Appendix. Competition of tunnelling and parity violation in a chiral double well

1. Premises and conventions

A four-atom chain X–Y–Y–X is described by its dihedral angle τ, with τ and τ + 2π denoting the same structure. The sign of sin τ is that of the triple product of the three successive bond vectors. Inversion of all coordinates reverses each vector, and hence the triple product, while leaving bond lengths and bond angles unchanged. The parity operator P therefore acts on a torsional wave function as Pψ(τ) = ψ(−τ). By convention, structures with 0 < τ < π are called L and their mirror images, with −π < τ < 0, are called R. Wave functions are 2π-periodic and normalised over one period, t is the time, and h = 2πħ is the Planck constant. The derivation rests on four premises.

(i) The molecule is isolated, with no collisions, external fields or emission of radiation, and it stays in one non-degenerate electronic state. The torsion is its single degree of freedom; overall rotation, the other vibrations and the nuclear spins are left out.

(ii) The parity-conserving Hamiltonian is

H_0 = −B d²/dτ² + V(τ),   V(−τ) = V(τ),   (A1)

where B is a positive constant and V is smooth and periodic, with two mirror-image minima separated by barriers at the planar structures τ = 0 and τ = π. The two lowest eigenstates of H_0, called the doublet, are an even state ψ_+ and an odd state ψ_−, with energies E_+ < E_−. All other levels lie at least an energy G above E_−.

(iii) The weak interaction between electrons and nuclei adds a Hermitian, rotationally invariant operator that changes sign under inversion. It is taken to first order in the electronic problem, so that its expectation value V_PV(τ) in the electronic state at fixed τ enters as an additional potential: H = H_0 + V_PV.

(iv) This potential is bounded, |V_PV(τ)| ≤ v, with v ≪ G.

The electronic state at −τ is, up to a rotation and a phase, the inverted image of that at τ. The operator of premise (iii) is unaffected by the rotation and changes sign under the inversion, so

V_PV(−τ) = −V_PV(τ).   (A2)

As the expectation value of a Hermitian operator, V_PV is real.

2. The Hamiltonian in the L,R basis

Since H_0 is a real operator, ψ_+ and ψ_− can be chosen real. By Sturm's oscillation theorem ψ_+ has no node, and ψ_−, which vanishes at 0 and π, has none between these points. We choose both positive on 0 < τ < π, write them as |+⟩ and |−⟩, and define the orthonormal states

|L⟩ = (|+⟩ + |−⟩)/√2,   |R⟩ = (|+⟩ − |−⟩)/√2.   (A3)

They obey P|L⟩ = |R⟩ and P|R⟩ = |L⟩. Each of ψ_+² and ψ_−² integrates to 1/2 over half a period, so the probability of finding 0 < τ < π in the state |L⟩ is (1 + s)/2, where

s = 2 ∫_0^π ψ_+ ψ_− dτ.   (A4)

The Cauchy–Schwarz inequality gives s ≤ 1. We take the wells to be deep in the sense that 1 − s ≪ 1, so that |L⟩ and |R⟩ represent the two enantiomers.

Define the mean energy Ē = (E_+ + E_−)/2 and the tunnelling splitting Δ_t = E_− − E_+ > 0. Inserting (A3) gives

⟨L|H_0|L⟩ = ⟨R|H_0|R⟩ = Ē,   ⟨L|H_0|R⟩ = (E_+ − E_−)/2 = −Δ_t/2.

By (A2), the integrands of ⟨+|V_PV|+⟩ and ⟨−|V_PV|−⟩ are odd, and both elements vanish. The remaining elements ⟨+|V_PV|−⟩ and ⟨−|V_PV|+⟩ are real and equal. They cancel in ⟨L|V_PV|R⟩, add in ⟨L|V_PV|L⟩, and add with the opposite sign in ⟨R|V_PV|R⟩. The parity-violating energy difference between the enantiomers is therefore

Δ_PV = ⟨L|V_PV|L⟩ − ⟨R|V_PV|R⟩ = 2⟨+|V_PV|−⟩.   (A5)

Each enantiomer is shifted by half this amount. Reversing the sense in which τ is counted interchanges L and R, so we may take Δ_PV > 0, which makes R the lower enantiomer.

Introduce the Pauli operators σ_z = |L⟩⟨L| − |R⟩⟨R|, which measures handedness, and σ_x = |L⟩⟨R| + |R⟩⟨L|, which is the parity operator within the doublet. The matrix elements just found combine into the doublet Hamiltonian

H_d = Ē + (Δ_PV/2) σ_z − (Δ_t/2) σ_x.   (A6)

The operators satisfy σ_x² = σ_z² = 1 and σ_xσ_z + σ_zσ_x = 0, so they have no common eigenstate. The tunnelling term is diagonal in the states of definite parity, and the parity-violating term in the states of definite handedness.

3. Bound on the coupling to higher levels

Let Π project on the doublet and let Q = 1 − Π. Both commute with H_0, so the two subspaces are coupled through V_PV alone. For an eigenstate ψ of H with energy E, the equation Q(H − E)ψ = 0 gives

Qψ = (E − QHQ)⁻¹ Q V_PV Πψ,

with the inverse taken in the range of Q. Substitution in Π(H − E)ψ = 0 gives

[H_d + K(E)] Πψ = E Πψ,   K(E) = Π V_PV Q (E − QHQ)⁻¹ Q V_PV Π.   (A7)

By Weyl's inequality, a Hermitian perturbation of norm at most v moves each ordered eigenvalue by at most v. The two lowest eigenvalues of H thus lie at or below E_− + v, while the spectrum of QHQ in the range of Q lies at or above E_− + G − v. For these two eigenvalues the inverse has a norm of at most 1/(G − 2v), and

‖Qψ‖ ≤ v ‖Πψ‖/(G − 2v),   ‖K‖ ≤ η = v²/(G − 2v).   (A8)

Dropping K changes each of the two energies by at most η, and the phase that each state accumulates in a time t by at most ηt/ħ. We use H_d from here on, under premise (iv) and the further conditions that η is small compared with the level splitting of H_d and that ηt ≪ ħ.

4. Energies and stationary states

Because σ_x and σ_z anticommute, the cross terms cancel in the square of H_d − Ē, leaving (H_d − Ē)² = (Δ_t² + Δ_PV²)/4. The operator H_d − Ē is also traceless, so its two eigenvalues are equal and opposite. The energies are

E_1 = Ē − W/2,   E_2 = Ē + W/2,   W = √(Δ_t² + Δ_PV²).   (A9)

The two splittings add in quadrature. Since (Δ_t/W)² + (Δ_PV/W)² = 1, a mixing angle θ between 0 and π/4 is defined by

cos 2θ = Δ_PV/W,   sin 2θ = Δ_t/W,   tan 2θ = Δ_t/Δ_PV.   (A10)

In terms of this angle,

H_d = Ē + (W/2) M,   M = cos 2θ σ_z − sin 2θ σ_x,   M² = 1.   (A11)

Acting on a state with L and R components (a, b), M produces the components (a cos 2θ − b sin 2θ, −a sin 2θ − b cos 2θ). By the subtraction formulas for sine and cosine, it sends (sin θ, cos θ) into its negative and leaves (cos θ, −sin θ) unchanged. The eigenstates belonging to E_1 and E_2 are therefore

|1⟩ = sin θ |L⟩ + cos θ |R⟩,
|2⟩ = cos θ |L⟩ − sin θ |R⟩.   (A12)

The handedness and parity of the lower state are

⟨1|σ_z|1⟩ = sin²θ − cos²θ = −Δ_PV/W,
⟨1|σ_x|1⟩ = 2 sin θ cos θ = Δ_t/W,   (A13)

and those of the upper state have the opposite signs. In each state the squares of the two expectation values add to one, and their shares are fixed by the single ratio

ρ = Δ_t/Δ_PV.

For ρ ≪ 1 the angle θ tends to zero, |1⟩ tends to |R⟩ and |2⟩ tends to |L⟩: the stationary states are chiral. The weight of the minority enantiomer in either state is sin²θ. From sin θ ≤ θ and 2θ ≤ tan 2θ, and from W − Δ_PV = Δ_t²/(W + Δ_PV), it follows that

sin²θ ≤ ρ²/4,   0 ≤ W − Δ_PV ≤ ρ² Δ_PV/2.   (A14)

In this limit the level splitting approaches the energy difference between the enantiomers.

For ρ ≫ 1 the angle tends to π/4, |1⟩ tends to |+⟩ and |2⟩ tends to |−⟩. The weight of the minority parity is |⟨−|1⟩|² = (cos θ − sin θ)²/2 = sin²(π/4 − θ). Since tan(π/2 − 2θ) = 1/ρ, the same inequalities give

sin²(π/4 − θ) ≤ 1/(4ρ²),   0 ≤ W − Δ_t ≤ Δ_t/(2ρ²).   (A15)

Parity violation then changes the splitting at second order in 1/ρ, whereas the handedness (A13) is of first order in 1/ρ.

5. Time evolution

The Hamiltonian does not depend on time, so the evolution operator is U(t) = exp(−iH_d t/ħ). Because M² = 1, the even powers in the exponential series sum to a cosine and the odd powers to a sine multiplied by M:

U(t) = exp(−iĒt/ħ) (cos φ − i M sin φ),   φ = Wt/(2ħ) = πWt/h.   (A16)

The common phase factor drops out of all probabilities and is omitted below.

Let the molecule be prepared at t = 0 in the parity state |+⟩. From (A3), σ_x|+⟩ = |+⟩ and σ_z|+⟩ = |−⟩, so that M|+⟩ = cos 2θ |−⟩ − sin 2θ |+⟩ and

U(t)|+⟩ = (cos φ + i sin 2θ sin φ)|+⟩ − i cos 2θ sin φ |−⟩.   (A17)

The probability of finding the opposite parity is the squared modulus of the second coefficient:

p(t) = [Δ_PV²/(Δ_t² + Δ_PV²)] sin²(πWt/h).   (A18)

Since M is real and symmetric, the same expression holds for the passage from |−⟩ to |+⟩.

If the molecule is prepared in |L⟩ instead, the element ⟨R|M|L⟩ = −sin 2θ gives the probability of finding the other enantiomer:

q(t) = [Δ_t²/(Δ_t² + Δ_PV²)] sin²(πWt/h).   (A19)

Both probabilities have the period h/W and first reach their maxima at t = πħ/W. These maxima, cos²2θ for p and sin²2θ for q, add to one: the more completely parity can reverse, the less completely handedness can. In particular q(t) ≤ ρ², so for ρ ≪ 1 a prepared enantiomer keeps its handedness.

The handedness acquired by the prepared parity state follows from (A17). As σ_z interchanges |+⟩ and |−⟩, its expectation value is twice the real part of the product of one coefficient with the complex conjugate of the other:

⟨σ_z⟩(t) = −2 sin 2θ cos 2θ sin²φ = −(2Δ_tΔ_PV/W²) sin²(πWt/h).   (A20)

The amplitude equals 2ρ/(1 + ρ²). It reaches one at Δ_t = Δ_PV, where |+⟩ turns into |R⟩ after half a period, and it vanishes in both limits of ρ.

For Δ_PV ≫ Δ_t the prefactor in (A18) tends to one and W tends to Δ_PV, so that

p(t) → sin²(πΔ_PV t/h).   (A21)

To bound the error of this limit, put φ_0 = πΔ_PV t/h and write p = sin²φ − sin²2θ sin²φ. The second term is at most ρ² in magnitude. The slope of sin²φ is at most one in magnitude, so sin²φ differs from sin²φ_0 by at most φ − φ_0, which by (A14) is at most ρ²φ_0/2. Hence

|p(t) − sin²(πΔ_PV t/h)| ≤ ρ² (1 + φ_0/2).   (A22)

Equation (A21) thus holds when ρ² ≪ 1 and ρ²Δ_PV t/h ≪ 1. In this limit (A20) shows that the populations of L and R stay equal. What changes is their relative phase, which grows as 2πΔ_PV t/h and turns |+⟩ into |−⟩ at t = h/(2Δ_PV).

At short times, φ ≪ 1, replacing sin φ by φ in (A18) cancels W and gives p(t) ≈ (πΔ_PV t/h)² for any ρ. The initial growth of the opposite parity is therefore independent of tunnelling. Tunnelling limits the time for which the growth continues, and with it the height of the maximum.

6. The two splittings for a cosine potential

To express Δ_t and Δ_PV through the parameters of a potential, we adopt the model

V(τ) = V_0 cos²τ,   V_PV(τ) = v sin τ.   (A23)

It has minima at τ = ±π/2 and two barriers of equal height V_0. With x = τ − π/2, λ = √(V_0/B) and ε = E/B, the eigenvalue equation of H_0 becomes

−ψ″ + λ² sin²x ψ = εψ,   (A24)

where a prime denotes the derivative with respect to the angle. We take λ ≫ 1, keep the leading term and the first correction in 1/λ, and drop terms that are exponentially small relative to these.

The splitting can be written through the wave functions at the barriers. Multiplying the eigenvalue equation of ψ_− by ψ_+, that of ψ_+ by ψ_−, and subtracting gives Δ_t ψ_+ψ_− = −B(ψ_+ψ_−′ − ψ_−ψ_+′)′. We integrate from τ = 0 to π, use (A4), and note that ψ_− vanishes at both ends:

s Δ_t/2 = B [ψ_+(0) ψ_−′(0) − ψ_+(π) ψ_−′(π)].   (A25)

For the solution that decays away from the L well we write χ(x) = N A(x) exp[−λ(1 − cos x)], with A(0) = 1 and a normalisation constant N. The terms in λ² cancel in (A24), leaving

−A″ + λ[(2 sin x) A′ + A cos x] = εA.

Put A = A_0(1 + f/λ) and ε = λε_0 + ε_1. The terms of order λ require (2 sin x) A_0′ + A_0 cos x = ε_0A_0. At x = 0 this fixes ε_0 = 1. Then A_0′/A_0 = (1/2) tan(x/2), which integrates to A_0 = 1/cos(x/2). The terms of order one require

2f′ sin x = ε_1 + A_0″/A_0 = ε_1 + 1/4 + (1/2) tan²(x/2).

At x = 0 this fixes ε_1 = −1/4, and integration with f(0) = 0 gives f = (1/8) tan²(x/2).

The normalisation integral is dominated by |x| of order 1/√λ, where χ² ≈ N² exp(−λx²)(1 + x²/4 + λx⁴/12). The Gaussian averages of x² and x⁴ are 1/(2λ) and 3/(4λ²), so

1 = N² √(π/λ) [1 + 3/(16λ)].

At the barrier tops, x = ±π/2, we have A_0 = √2 and f = 1/8. The value χ_b of χ there is given by

χ_b² = 2 √(λ/π) exp(−2λ) [1 + 1/(4λ) − 3/(16λ)],

and its slope, directed upwards towards the well, has the magnitude (λ − 1/2)χ_b.

By (A3), ψ_+ and ψ_− are the sum and the difference of χ and its mirror image, divided by √2, and s = 1 to the order kept. At each barrier the two functions have equal values and opposite slopes. Therefore ψ_+(0) = ψ_+(π) = √2 χ_b and ψ_−′(0) = −ψ_−′(π) = √2 (λ − 1/2)χ_b. The two barriers contribute equally to (A25), and Δ_t = 8B(λ − 1/2)χ_b². The coefficients of 1/λ add to −1/2 + 1/4 − 3/16 = −7/16, so that

Δ_t = (16/√π) B λ^(3/2) exp(−2λ) [1 − 7/(16λ)].   (A26)

For the parity-violating splitting, (A5) gives Δ_PV = 2⟨L|V_PV|L⟩, which is 2v times the average of sin τ = cos x over χ². With cos x ≈ 1 − x²/2 and the Gaussian average of x²,

Δ_PV = 2v [1 − 1/(4λ)].   (A27)

As λ grows at fixed V_0 and v, Δ_t falls exponentially while Δ_PV tends to 2v. A large enough λ therefore brings the model into the chiral regime ρ ≪ 1.

7. Numerical illustration: a torsional model of H₂Te₂

We model H–Te–Te–H as two hydrogen atoms of mass m that turn about a fixed Te–Te axis at a perpendicular distance r, with azimuths α_1 and α_2 and τ = α_1 − α_2. The kinetic energy operator is −[ħ²/(2mr²)](∂²/∂α_1² + ∂²/∂α_2²). At zero total angular momentum about the axis the wave function depends on τ alone, and each second derivative becomes d²/dτ². Comparison with (A1) gives

B = ħ²/(mr²).   (A28)

We assume r = 1.7 Å, a barrier V_0/(hc) = 2000 cm⁻¹ and a parity-violating amplitude v/(hc) = 10⁻⁹ cm⁻¹, where c is the speed of light. These three values are assumed parameters, and the results below belong to the model and not to the real molecule. The mass is m = 1.008 amu for H₂Te₂. To vary λ at fixed potentials we also take m = 2.014 amu, which represents D₂Te₂. Equations (A26) to (A28), with the results of sections 4 and 5, give the following values.

Quantity | H₂Te₂ model | D₂Te₂ model
B/(hc) in cm⁻¹ | 11.6 | 5.79
λ | 13.1 | 18.6
Δ_t/h in Hz | 551 | 0.00889
Δ_PV/h in Hz | 58.8 | 59.2
W/h in Hz | 554 | 59.2
ρ | 9.37 | 1.50 × 10⁻⁴
θ in degrees | 42.0 | 0.00430
Minority enantiomer weight sin²θ | 0.447 | 5.65 × 10⁻⁹
Maximum of p | 0.0113 | 1.00
Maximum of q | 0.989 | 2.26 × 10⁻⁸
Time πħ/W in ms | 0.902 | 8.45

The expansion in 1/λ and the reduction to two levels can be checked by diagonalising H in the functions exp(inx)/√(2π) with integer |n| ≤ 24. The diagonal elements are B(n² + λ²/2), the elements between n and n ± 2 are −Bλ²/4, and those between n and n ± 1 are v/2. For the H₂Te₂ model with v set to zero, the two lowest eigenvalues differ by a frequency of 550.6 Hz, against 551.0 Hz from (A26). With v included they differ by 553.7 Hz, against 554.2 Hz from (A9).

The diagonalisation with v set to zero also gives the gap G/(hc), which is 292 cm⁻¹ for H₂Te₂ and 209 cm⁻¹ for D₂Te₂. By (A8), η/W is then 1.9 × 10⁻¹³ and 2.4 × 10⁻¹², and ħ/η is 1.6 × 10⁹ s and 1.1 × 10⁹ s, respectively. The conditions of section 3 are thus met over the times in the table.

In the H₂Te₂ model tunnelling is the larger term. The stationary states have a handedness of magnitude 0.106, and a prepared parity state acquires the opposite parity with a probability of at most 0.0113. The heavier mass lowers Δ_t by a factor of 6.2 × 10⁴ and raises Δ_PV by 0.57 percent, which reverses the order of the two terms. The stationary states of the D₂Te₂ model are chiral, with a minority weight of 5.6 × 10⁻⁹. A prepared parity state of this model reverses its parity after h/(2Δ_PV) = 8.45 ms, and by (A22) it follows p(t) = sin²(πΔ_PV t/h) up to that time with an absolute error of at most 4.0 × 10⁻⁸.

The reversal in the order of the two terms can be followed by plotting Δ_t from (A26), Δ_PV from (A27) and the level splitting W from (A9) against λ, which grows with the mass at fixed V_0/(hc) = 2000 cm⁻¹ and v/(hc) = 10⁻⁹ cm⁻¹. The tunnelling splitting falls exponentially while Δ_PV stays nearly constant, so W follows Δ_t at the smaller values of λ and levels off at Δ_PV beyond the crossing, where ρ = 1. The H₂Te₂ model, at λ = 13.1, lies on the tunnelling side of this crossing, and the D₂Te₂ model, at λ = 18.6, lies well inside the chiral regime.

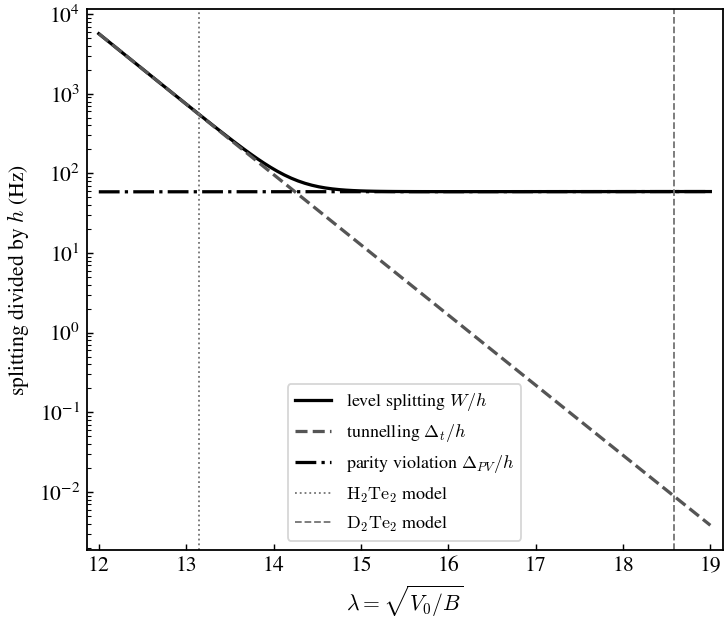

